# Appendix A. Suppression of low-energy protons by ionisation loss

## A.1 Premises and conventions

Protons and neutrons are produced continuously in a medium and are removed by nuclear collisions. Between collisions the protons also lose energy by ionising the medium. Throughout, $E$ is the kinetic energy of a nucleon, $v$ its speed and $\rho$ the mass density of the medium. Path lengths are measured as mass per area, $X=\rho\ell$, where $\ell$ is the geometric length.

Let $n(E)\,dE$ be the number of particles per volume with energies in $dE$, summed over all directions. The flux is defined as $\phi(E)=v\,n(E)$, which is the path length travelled per unit volume, time and energy. The proton and neutron fluxes are written $\phi_p$ and $\phi_n$. The derivation rests on six premises.

**P1. Stationary, uniform conditions.** The medium is homogeneous, isotropic and unbounded. Production rates and fluxes depend on neither time nor position. Section A.5 derives the sense in which local uniformity suffices.

**P2. Prescribed production.** Per unit mass and time, $q(E)\,dE$ protons are produced in $dE$. This rate includes every proton that emerges from a nuclear collision, whichever particle caused it. The function $q$ is continuous and non-negative, and the production above any energy $E>0$,

$$Q(E)=\int_E^\infty q(E')\,dE', \tag{A1}$$

is finite.

**P3. Continuous slowing down.** Between nuclear collisions a proton loses energy without fluctuations, according to $dE/dX=-S(E)$. The mass stopping power $S$ is positive and continuous.

**P4. Nuclear removal.** In a path element $dX$ a proton undergoes a nuclear collision with probability $dX/\lambda(E)$, independently of the other particles. The removal length $\lambda$ is positive and continuous. A collision ends the history of the incoming proton, and any outgoing proton is counted in $q$.

**P5. No supply from infinite energy.** The product $S\phi_p$ tends to zero as $E\to\infty$.

**P6. Neutrons.** Neutrons obey P1, P2 and P4 with their own production spectrum $q_n$ and removal length $\lambda_n$. They neither decay nor lose energy between collisions.

With these conventions $\lambda$ is a mass per area and $S$ is an energy divided by a mass per area. Their product $\lambda S$ is therefore an energy: the ionisation loss over one removal length, evaluated at the local stopping power.

## A.2 The balance equation

Consider the protons in a unit volume whose energies lie between $E_1$ and $E_2>E_1$. Their number can change through production, slowing down, nuclear removal and flow through the surface of the volume. By P1 the net flow through the surface vanishes. Changes of direction do not enter the count, because the flux is summed over directions and neither $S$ nor $\lambda$ depends on direction.

A proton covers the mass path $\rho v$ per unit time, so by P3 its energy falls at the rate $\rho vS$. The number of protons that cross the energy $E$ downwards, per unit volume and time, is the density per unit energy multiplied by this rate, $n\rho vS=\rho S\phi_p$. Dividing by $\rho$ defines the slowing-down current per unit mass,

$$J(E)=S(E)\,\phi_p(E). \tag{A2}$$

This current carries protons into the interval at $E_2$ and out of it at $E_1$.

By P4 each proton collides at the rate $\rho v/\lambda$. The removal rate per unit volume and energy is thus $\rho\phi_p/\lambda$, while the production rate is $\rho q$. In the stationary state gains equal losses, and after division by $\rho$,

$$\int_{E_1}^{E_2}q\,dE+J(E_2)=J(E_1)+\int_{E_1}^{E_2}\frac{\phi_p}{\lambda}\,dE. \tag{A3}$$

Differentiating with respect to $E_2$ gives $q+dJ/dE=\phi_p/\lambda$. Eliminating the flux by means of (A2) leaves a linear equation of first order for the current:

$$-\frac{dJ}{dE}+\frac{J}{\lambda S}=q. \tag{A4}$$

The first term is the net rate at which ionisation loss carries protons out of a unit energy interval. The second is the rate at which nuclear collisions remove them from it.

## A.3 The equilibrium proton flux

Define the dimensionless quantity

$$\tau(E,E')=\int_E^{E'}\frac{dE''}{\lambda(E'')\,S(E'')},\qquad E'\ge E. \tag{A5}$$

Since $dE''/S$ is the path needed to lose the energy $dE''$, $\tau$ is the number of removal lengths that a proton crosses while slowing from $E'$ to $E$. It is non-negative, vanishes at $E'=E$ and has the derivative $\partial\tau/\partial E'=1/[\lambda(E')S(E')]$.

The factor $e^{-\tau}$ is an integrating factor of (A4). At fixed $E$, the product rule and (A4) give

$$\frac{\partial}{\partial E'}\left[J(E')\,e^{-\tau(E,E')}\right]=\left[\frac{dJ}{dE'}-\frac{J}{\lambda S}\right]e^{-\tau}=-q(E')\,e^{-\tau(E,E')}.$$

Integrate this relation over $E'$ from $E$ to infinity. At the lower limit the bracket on the left equals $J(E)$. At the upper limit it vanishes, because $J\to0$ by P5 and $e^{-\tau}\le1$. Hence

$$J(E)=\int_E^\infty q(E')\,e^{-\tau(E,E')}\,dE', \tag{A6}$$

and division by $S(E)$ gives the equilibrium proton flux,

$$\boxed{\;\phi_p(E)=\frac{1}{S(E)}\int_E^\infty q(E')\,\exp\!\left[-\int_E^{E'}\frac{dE''}{\lambda(E'')\,S(E'')}\right]dE'\;} \tag{A7}$$

The integrand of (A6) lies between zero and $q$, so the integral converges and

$$0\le J(E)\le Q(E). \tag{A8}$$

Because $Q\to0$ at high energy, the solution does satisfy P5. It is also unique. Two solutions of (A4) differ by a solution of the homogeneous equation, which has the form $C\,e^{\tau(E_1,E)}$ for $E\ge E_1$. The magnitude of this function does not decrease with $E$, so P5 requires $C=0$.

Each factor of (A7) follows also from the history of a single proton. By P4 the probability $P$ of having escaped collision obeys $dP=-P\,dX/\lambda$, and by P3 $dX=-dE/S$. A proton born at $E'$ therefore reaches $E$ with probability $e^{-\tau(E,E')}$. Each survivor travels the path $dE/S(E)$ while its energy lies in $dE$. Multiplying the production rate by the survival probability and by this path, and summing over all birth energies above $E$, reproduces (A7).

Letting $E_2\to\infty$ in (A3) gives the sum rule

$$Q(E)=J(E)+\int_E^\infty\frac{\phi_p(E')}{\lambda(E')}\,dE'. \tag{A9}$$

Of the protons produced above $E$, the fraction $J/Q$ thus slows down through $E$, and the remainder is removed by nuclear collisions before reaching it.

## A.4 Comparison with the neutron flux

By P6 neutrons have no slowing-down current. Their balance equation is (A3) without the terms in $J$, so that production and removal cancel at each energy:

$$\phi_n(E)=\lambda_n(E)\,q_n(E). \tag{A10}$$

Protons without ionisation loss would likewise have the flux $\lambda q$. Wherever $q(E)>0$, the effect of ionisation is therefore measured by the factor

$$R(E)=\frac{\phi_p(E)}{\lambda(E)\,q(E)}=\frac{J(E)}{\lambda(E)\,S(E)\,q(E)}, \tag{A11}$$

and the ratio of the two fluxes is $\phi_p/\phi_n=(\lambda q/\lambda_nq_n)\,R$. To isolate the effect of ionisation, one further premise is adopted.

**P7. Matched species.** Protons and neutrons have the same production spectrum and the same removal length, $q_n=q$ and $\lambda_n=\lambda$.

Under P7, $R$ is the ratio of proton flux to neutron flux. In terms of $R$ the two terms of (A4) are

$$\frac{\phi_p}{\lambda}=R\,q,\qquad -\frac{dJ}{dE}=(1-R)\,q. \tag{A12}$$

Nuclear removal thus balances the share $R$ of the local production, and ionisation loss balances the share $1-R$.

Inserting (A8) into (A11) gives a bound that holds for any production spectrum:

$$R(E)\le\frac{\Delta(E)}{\lambda(E)\,S(E)},\qquad \Delta(E)=\frac{Q(E)}{q(E)}. \tag{A13}$$

The energy $\Delta$ is the effective width of the production spectrum above $E$. The proton flux lies far below the neutron flux wherever the loss per removal length, $\lambda S$, greatly exceeds this width.

A condition on the spectrum cannot be dispensed with. Suppose that $q$ vanishes below some energy and is positive above it. Below that energy (A10) gives no neutron flux, whereas (A7) gives a positive proton flux, fed by slowing down from above. Ionisation loss moves protons to lower energies, and it depletes a given interval when it carries more protons out of that interval than into it.

## A.5 The ratio as an average over histories

Assume that $\tau(E,E')$ grows without limit as $E'\to\infty$. Because $\tau$ increases strictly with $E'$, each $t\ge0$ then defines one birth energy $E_t$ through $\tau(E,E_t)=t$. From (A5),

$$\frac{dE_t}{dt}=\lambda(E_t)\,S(E_t),\qquad E_{t=0}=E. \tag{A14}$$

Use $t$ as the integration variable in (A6), and abbreviate $w=\lambda Sq$. Then $q(E')\,dE'=w(E_t)\,dt$, and the denominator of (A11) is $w(E)$, so that

$$R(E)=\int_0^\infty e^{-t}\,\frac{w(E_t)}{w(E)}\,dt. \tag{A15}$$

The weight $e^{-t}$ integrates to unity, which makes $R$ an average of the ratio $w(E_t)/w(E)$. It follows that $R\le1$ if $\lambda Sq$ does not increase at energies above $E$.

The same form gives a meaning to local uniformity. Let $\lambda$ be constant and $w$ non-increasing. A proton with the label $t$ has then travelled the path $X=\lambda t$ since its birth. The contribution of paths longer than $X_0=\lambda T$ is bounded by shifting the integration variable:

$$\int_T^\infty e^{-t}w(E_t)\,dt=e^{-T}\int_0^\infty e^{-t}w(E_{t+T})\,dt\le e^{-T}\int_0^\infty e^{-t}w(E_t)\,dt. \tag{A16}$$

Such paths therefore carry at most the fraction $e^{-X_0/\lambda}$ of the flux at $E$.

A proton born outside a sphere of radius $X_0/\rho$ must travel a path longer than $X_0$ to reach the centre, whatever its deflections. Since the histories are independent, the flux is a linear function of the production rate with non-negative weights. Now let the production outside the sphere differ from its uniform value by at most a fraction $\delta$, at every position, energy and direction, with the medium unchanged. The flux at the centre then differs from (A7) by at most the fraction $\delta\,e^{-X_0/\lambda}$. Under these conditions, locally uniform production means production that is uniform over a region whose radius is several removal lengths.

## A.6 A power-law production spectrum

The remaining results use a more specific premise.

**P8. Power-law production and non-increasing stopping power.** The removal length is constant. The production spectrum is $q=q_r(E/E_r)^{-\gamma}$, with a reference energy $E_r$ and a spectral index $\gamma>1$. The logarithmic slope of the stopping power,

$$a(E)=-\frac{d\ln S}{d\ln E},$$

is continuous and non-negative, and it does not increase with $E$.

Under P8, $S$ does not increase with energy, so $\tau(E,E')\ge(E'-E)/[\lambda S(E)]$ grows without limit and $w$ decreases. The conditions of Section A.5 are therefore met. From (A1), $Q=Eq/(\gamma-1)$, and the width of the spectrum is $\Delta=E/(\gamma-1)$.

The competition between the two loss processes is expressed by

$$u(E)=\frac{E}{\lambda S(E)},\qquad \frac{d\ln u}{d\ln E}=1+a. \tag{A17}$$

This is the ratio of $E/\lambda$, the mean energy per unit path that nuclear collisions take out of a proton beam, to the ionisation loss $S$. Because its logarithmic slope is at least one, $u$ rises monotonically from zero at $E\to0$ to infinity at $E\to\infty$. Below, $u$ and $a$ without an argument are taken at the energy $E$.

### Upper bound

Substituting $E'=yE$ in (A6) and (A5), and inserting the result in (A11), gives

$$R=u\int_1^\infty y^{-\gamma}e^{-\tau(E,yE)}\,dy,\qquad \tau(E,yE)=\int_1^y u(y'E)\,\frac{dy'}{y'}. \tag{A18}$$

Since $u$ increases with energy, $\tau\ge u\ln y$ and hence $e^{-\tau}\le y^{-u}$. Therefore

$$R\le u\int_1^\infty y^{-\gamma-u}\,dy=\frac{u}{u+\gamma-1}.$$

### Lower bound and monotonicity

Equation (A14) can be written $d\ln E_t/dt=1/u(E_t)$. The logarithmic slope of $w=\lambda Sq$ with respect to energy is $-(\gamma+a)$. By the chain rule,

$$\frac{w(E_t)}{w(E)}=\exp\!\left[-\int_0^t\kappa(E_{t'})\,dt'\right],\qquad \kappa(E)=\frac{\gamma+a(E)}{u(E)}. \tag{A19}$$

The function $\kappa$ decreases strictly with energy, because its numerator does not increase and its denominator does. The ratio in (A19) is thus at least $e^{-\kappa(E)t}$, and (A15) gives $R\ge1/[1+\kappa(E)]$. Together the two bounds read

$$\boxed{\;\frac{u}{u+\gamma+a}\le R\le\frac{u}{u+\gamma-1}\;} \tag{A20}$$

Raising $E$ at fixed $t'$ raises $E_{t'}$ and so lowers $\kappa(E_{t'})$. The ratio (A19) then increases for every $t>0$, and by (A15) $R$ increases strictly with energy. The bounds (A20) show that it rises from zero at low energy to one at high energy. There is consequently a single energy $E_{1/2}$ at which $R=1/2$, where by (A12) the two processes balance equal shares of the production. Setting $R=1/2$ in (A20) locates it:

$$\gamma-1\le u(E_{1/2})\le\gamma+a(E_{1/2}). \tag{A21}$$

### Low-energy limit

At fixed $y$, (A18) gives $\tau(E,yE)\le u(yE)\ln y$, which tends to zero with $E$. The integrand for $R$ is bounded by the integrable function $y^{-\gamma}$. By the dominated convergence theorem the integral tends to $1/(\gamma-1)$, so that

$$R\simeq\frac{u}{\gamma-1}=\frac{E}{(\gamma-1)\,\lambda S(E)},\qquad \phi_p\simeq\frac{Q(E)}{S(E)}\qquad(E\to0). \tag{A22}$$

Here $\simeq$ means that the ratio of the two sides tends to one. The removal length has dropped out of the proton flux. Since $Q=q\Delta$, the proton flux in this limit is $q$ times the effective path $\Delta/S$, with $S$ evaluated at the local energy $E$, whereas the neutron flux is $q$ times $\lambda$. The suppression factor is the ratio of these two paths.

### Closed form for a constant slope

If $a$ is constant, (A14) and (A17) give $du(E_t)/dt=1+a$, so $u(E_t)=u+(1+a)t$. The exponent in (A19) is then a logarithm:

$$\frac{w(E_t)}{w(E)}=\left(1+\frac tz\right)^{-\nu},\qquad z=\frac{u}{1+a},\qquad \nu=\frac{\gamma+a}{1+a}.$$

Insert this in (A15) and substitute $p=1+t/z$. The result is $R=G(u,a)$, where

$$G(u,a)=z\,e^{z}\,\mathcal E_\nu(z),\qquad \mathcal E_\nu(z)=\int_1^\infty p^{-\nu}e^{-zp}\,dp, \tag{A23}$$

and $\mathcal E_\nu$ is the generalised exponential integral.

This form also brackets the case of a varying slope. Above $E$ the slope lies between zero and $a(E)$, so (A17) gives $uy'\le u(y'E)\le uy'^{\,1+a(E)}$ for $y'\ge1$. The two extremes belong to stopping powers of constant slope, and $R$ in (A18) decreases when $\tau$ increases. Hence

$$G\big(u,a(E)\big)\le R\le G(u,0). \tag{A24}$$

### Integral fluxes and upset rates

For constant $\lambda$, the sum rule (A9) gives the proton flux integrated above $E$ as $\lambda(Q-J)$. By (A10) and P7 the corresponding neutron flux is $\lambda Q$. With $J=EqR/u$ from (A11) and (A17), their ratio is

$$\bar R(E)=1-\frac{J}{Q}=1-\frac{(\gamma-1)\,R}{u}. \tag{A25}$$

The upper bound in (A20) implies $\bar R\ge u/(u+\gamma-1)\ge R$, so the integral flux is suppressed no more strongly than the differential flux. By (A22), $\bar R$ nevertheless tends to zero with $E$.

Consider a model memory cell that does not disturb the fluxes and has the upset rate $\int\sigma\phi\,dE$ for each species. Assume that its cross-section $\sigma$ is independent of direction, equal for protons and neutrons, zero below a threshold $E_c$ and constant above it. The constant cancels between the two rates, and the ratio of proton-induced to neutron-induced upsets is $\bar R(E_c)$.

## A.7 A stopping law with a closed-form range

To evaluate (A7), take as the model stopping law the Bethe form with its slowly varying bracket replaced by a constant:

$$S(E)=\frac{S_0}{\beta^2},\qquad \beta^2=\frac{v^2}{c^2}=1-\frac{M^2}{(E+M)^2}=\frac{E\,(E+2M)}{(E+M)^2}. \tag{A26}$$

Here $M=m_pc^2$ is the proton rest energy and $S_0$ is a parameter. The model is defined by (A26) at all energies. Its logarithmic slope is

$$a(E)=1+\frac{E}{E+2M}-\frac{2E}{E+M}=\frac{2M^2}{(E+M)(E+2M)}, \tag{A27}$$

which falls monotonically from one to zero, as P8 requires.

The range, defined as the path in which a proton comes to rest if it escapes collision, is

$$r(E)=\int_0^E\frac{dE'}{S(E')}=\frac1{S_0}\left[E+\frac{M^2}{E+M}-M\right]=\frac{E^2}{S_0\,(E+M)}. \tag{A28}$$

For constant $\lambda$, (A5) becomes $\tau(E,E')=[r(E')-r(E)]/\lambda$. A proton of energy $E$ therefore comes to rest without a nuclear collision with probability $e^{-r(E)/\lambda}$.

Introduce $x=E/M$ and $\mu=M/(\lambda S_0)$, so that $r/\lambda=\mu x^2/(1+x)$. The substitution $s=1/y$ turns (A18) into an integral over a finite interval:

$$R=u\int_0^1 s^{\gamma-2}\exp\!\left\{-\mu\left[\frac{x^2}{s\,(s+x)}-\frac{x^2}{1+x}\right]\right\}ds,\qquad u=\frac{\mu\,x^2(x+2)}{(x+1)^2}. \tag{A29}$$

As $x\to0$, $u\simeq2\mu x^2$, and (A22) becomes

$$R\simeq\frac{2E^2}{(\gamma-1)\,M\lambda S_0}. \tag{A30}$$

In this limit the proton spectrum varies as $E^{2-\gamma}$, while the neutron spectrum varies as $E^{-\gamma}$.

## A.8 Numerical illustration: protons of 1 GeV

Take a model absorber surrounding a circuit, subject to P1–P8 and to (A26). Its assumed parameters are a removal length $\lambda=$ 100 g/cm², a stopping constant $S_0=$ 1.5 MeV cm²/g and a spectral index $\gamma=$ 2. All the results below belong to this model. With $M=$ 938 MeV, the dimensionless constant is $\mu=$ 6.26. The source strength $q_r$ cancels from every ratio.

At the reference energy $E_r=$ 1 GeV, (A26) gives $\beta^2=$ 0.766 and $S=$ 1.96 MeV cm²/g. The loss per removal length is $\lambda S=$ 196 MeV, so $u=$ 5.10, and (A27) gives $a=$ 0.316. The range (A28) is 344 g/cm², or 3.44 removal lengths. A proton of this energy thus comes to rest without a nuclear collision with probability 0.0321.

The elementary bounds (A20) place the flux ratio between 0.688 and 0.836. The closed forms (A24) narrow this interval to the range from 0.720 to 0.743. Numerical integration of (A29) gives

**$R(E_r)=$ 0.722.**

By (A12), nuclear removal balances 72% of the production at this energy and ionisation loss balances the other 28%. Of all the protons produced above $E_r$, the fraction $J/Q=$ 0.141 slows down through $E_r$. Protons that have travelled more than three removal lengths carry the fraction 0.0209 of the flux at $E_r$, within the bound $e^{-3}=$ 0.0498 of (A16).

The table follows the same model to lower and higher energies. The bounds are those of (A20), $R$ comes from (A29) and $\bar R$ from (A25). The last column is the proton flux in units of the neutron flux at the reference energy, $R\,(E/E_r)^{-\gamma}$.

| $E$ (GeV) | $u$ | Lower bound | $R$ | Upper bound | $\bar R$ | $\phi_p(E)/\phi_n(E_r)$ |
|---|---|---|---|---|---|---|
| 0.01 | 0.00140 | 4.68 × 10⁻⁴ | 0.00134 | 0.00140 | 0.0410 | 13.4 |
| 0.1 | 0.122 | 0.0410 | 0.0838 | 0.109 | 0.314 | 8.38 |
| 1 | 5.10 | 0.688 | 0.722 | 0.836 | 0.859 | 0.722 |
| 10 | 66.2 | 0.970 | 0.971 | 0.985 | 0.985 | 0.00971 |

Solving $R=1/2$ with (A29) gives $E_{1/2}=$ 486 MeV. There $u=$ 1.83, which lies between the limits 1.00 and 2.52 set by (A21). At 0.01 GeV the limiting form (A30) gives 0.00142, compared with the full value 0.00134.

The flux ratio $R$ climbs almost as $E^2$ at the lowest energies, passes one half at $E_{1/2}$ and then levels off towards one. Plotted against energy for $\lambda=$ 100 g/cm², $S_0=$ 1.50 MeV cm²/g and $\gamma=$ 2, it lies close to the upper bound of (A20) at low energy and moves over to the lower bound at high energy. The ratio $\bar R$ of the integral fluxes stays above $R$ throughout and falls much more slowly towards low energy.

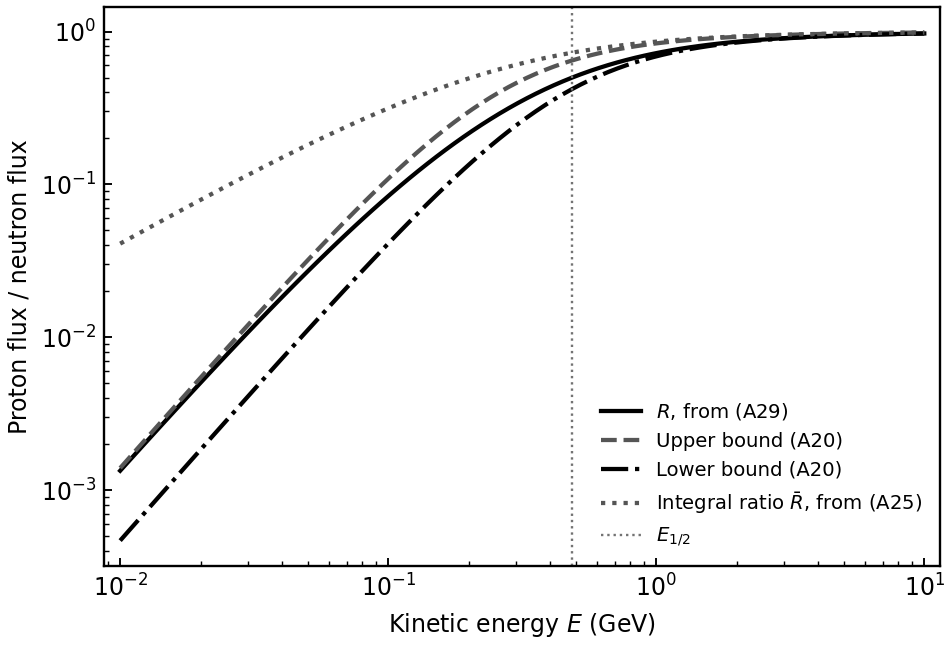

Between 1 GeV and 0.01 GeV the neutron flux per unit energy rises by a factor of 10000, while the proton flux rises by a factor of 18.6. For the model cell of Section A.6, the ratio of proton-induced to neutron-induced upsets is 0.859 with the threshold at 1 GeV and 0.0410 with the threshold at 0.01 GeV. Although the two species are produced and removed alike, ionisation loss leaves the proton flux lower than the neutron flux by a factor of 1.38 at 1 GeV and by a factor of 746 at 0.01 GeV.